\section*{Photoelectron energies from one sampling point}

One photon of energy $\omega_{\mathrm p}=$ 5 eV detaches an electron from a model atomic anion in an etching plasma. The numerical potential energy is a constant $U$, assumed to be 0.3 eV, at the sampling radius $r_s$ and everywhere beyond. The highest occupied orbital lies an assumed $I=$ 3.6 eV below this plateau.

Formulas are in atomic units. The premises are:
\begin{itemize}
\item at $r_s$ each Kohn--Sham spin orbital $\phi_j$ is purely outgoing, taken to leading order in $1/r_s$;
\item the pulse is weak and long, but ends before the outgoing wave arrives;
\item orbitals count as independent electrons, so $P$ is the number emitted.
\end{itemize}
Define
\begin{equation}
\tilde\phi_j(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\phi_j(\mathbf r_s,t)\,dt .
\end{equation}

\subsection*{Wrong attempt, with a wrong answer}

Read the frequency as the kinetic energy:
\begin{equation}
E=\omega,\qquad
\frac{dP}{dE\,d\Omega}=\frac{\sqrt{2E}\,r_s^2}{2\pi}\sum_j|\tilde\phi_j(E)|^2
\quad\text{(wrong for } U\neq0).
\end{equation}
The orbital energy is $U-I$, so the line is centred at
\begin{equation}
\omega_0=\omega_{\mathrm p}+U-I .
\end{equation}
The attempt reports a kinetic energy of 1.70 eV. This is wrong.

\subsection*{The symptom}

\textbf{Predict:} add a constant $C$ to the potential energy everywhere. What happens to the reported energy?

Each orbital gains the factor $e^{-iCt}$. Densities and currents stay the same, yet the reported energy rises by $C$. A kinetic energy cannot depend on $C$.

\textbf{Find the faulty line before reading on.} It is $E=\omega$: the frequency also contains the residual potential energy.

\subsection*{The mended derivation}

\textbf{Predict:} which wave number $k$ belongs to $\omega$?

Inserting $e^{i(kr-\omega t)}/r$ into the Schr\"odinger equation on the plateau gives
\begin{equation}
\omega=\frac{k^2}{2}+U,\qquad E=\frac{k^2}{2}=\omega-U .
\end{equation}
To leading order, $\partial_r\tilde\phi_j=ik\tilde\phi_j$. Parseval's theorem turns the time-integrated radial current into
\begin{equation}
\frac{dP}{d\Omega}=r_s^2\sum_j\int_{-\infty}^{\infty}\operatorname{Im}(\phi_j^*\partial_r\phi_j)\,dt
=\frac{r_s^2}{2\pi}\sum_j\int_U^\infty k\,|\tilde\phi_j(\omega)|^2\,d\omega .
\end{equation}
\textbf{Predict:} what changes when $E$ replaces $\omega$? Since $d\omega=dE$,
\begin{equation}
\boxed{\frac{dP}{dE\,d\Omega}=\frac{\sqrt{2E}\,r_s^2}{2\pi}\sum_j|\tilde\phi_j(E+U)|^2}
\end{equation}
For $U=0$ the argument is $E$ itself.

Why must the pulse have ended? With the Hamiltonian $(\mathbf p+\mathbf A)^2/2+U$ and a uniform $\mathbf A(t)$, a plane-wave component carries the extra Volkov factor
\begin{equation}
\exp\!\left[-i\int^t\left(\mathbf k\cdot\mathbf A+\frac{A^2}{2}\right)dt'\right].
\end{equation}
While the field is on, the transform needs the conjugate factor to cancel this phase for that $\mathbf k$. Once $\mathbf A=0$, the factor is constant in time and leaves $|\tilde\phi_j|^2$ unchanged.

\subsection*{The size of the error}

The correct line centre is
\begin{equation}
E_0=\omega_0-U=\omega_{\mathrm p}-I ,
\end{equation}
which is 1.40 eV. The wrong value is too high by 0.300 eV, or 21.4\% of $E_0$.

The prefactor is wrong too. At the line centre the attempt multiplies the spectral density by
\begin{equation}
\sqrt{\frac{\omega_0}{\omega_0-U}},
\end{equation}
which equals 1.10. Both errors belong to the model with its assumed $I$ and $U$.

Reading the frequency as the kinetic energy, $E=\omega$, multiplies the line centre by $\omega_0/E_0$ and the prefactor there by $\sqrt{\omega_0/E_0}$; both factors are plotted against the photon energy $\omega_{\mathrm p}$, with $I=$ 3.6 eV and $U=$ 0.3 eV held fixed. They grow steeply as $\omega_{\mathrm p}$ comes down towards $I$, where the true kinetic energy becomes small, and fall towards 1 at high photon energy.

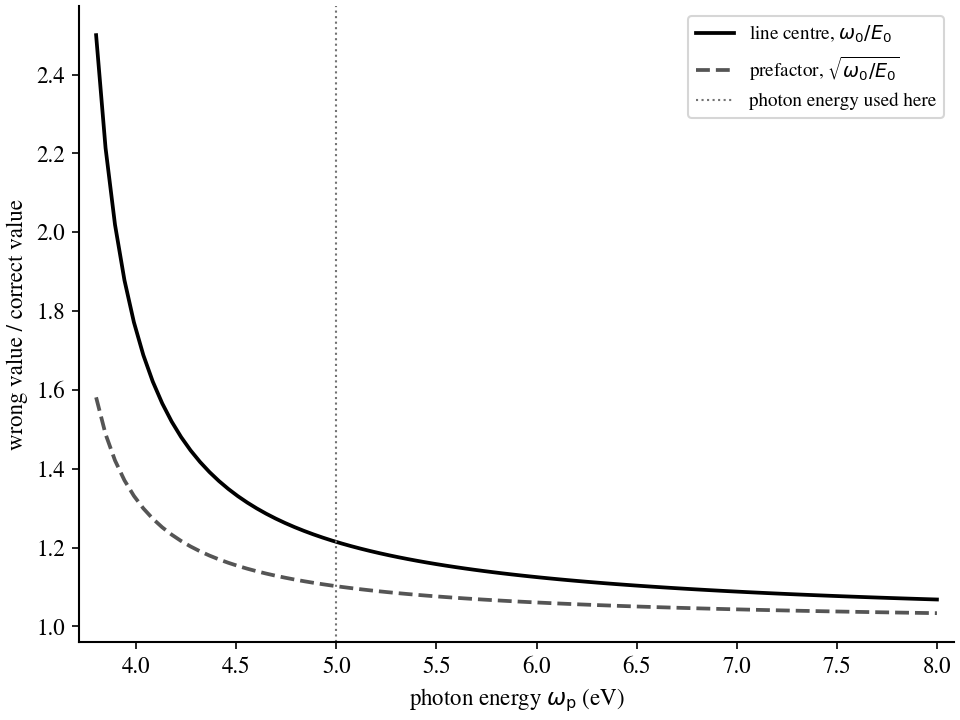

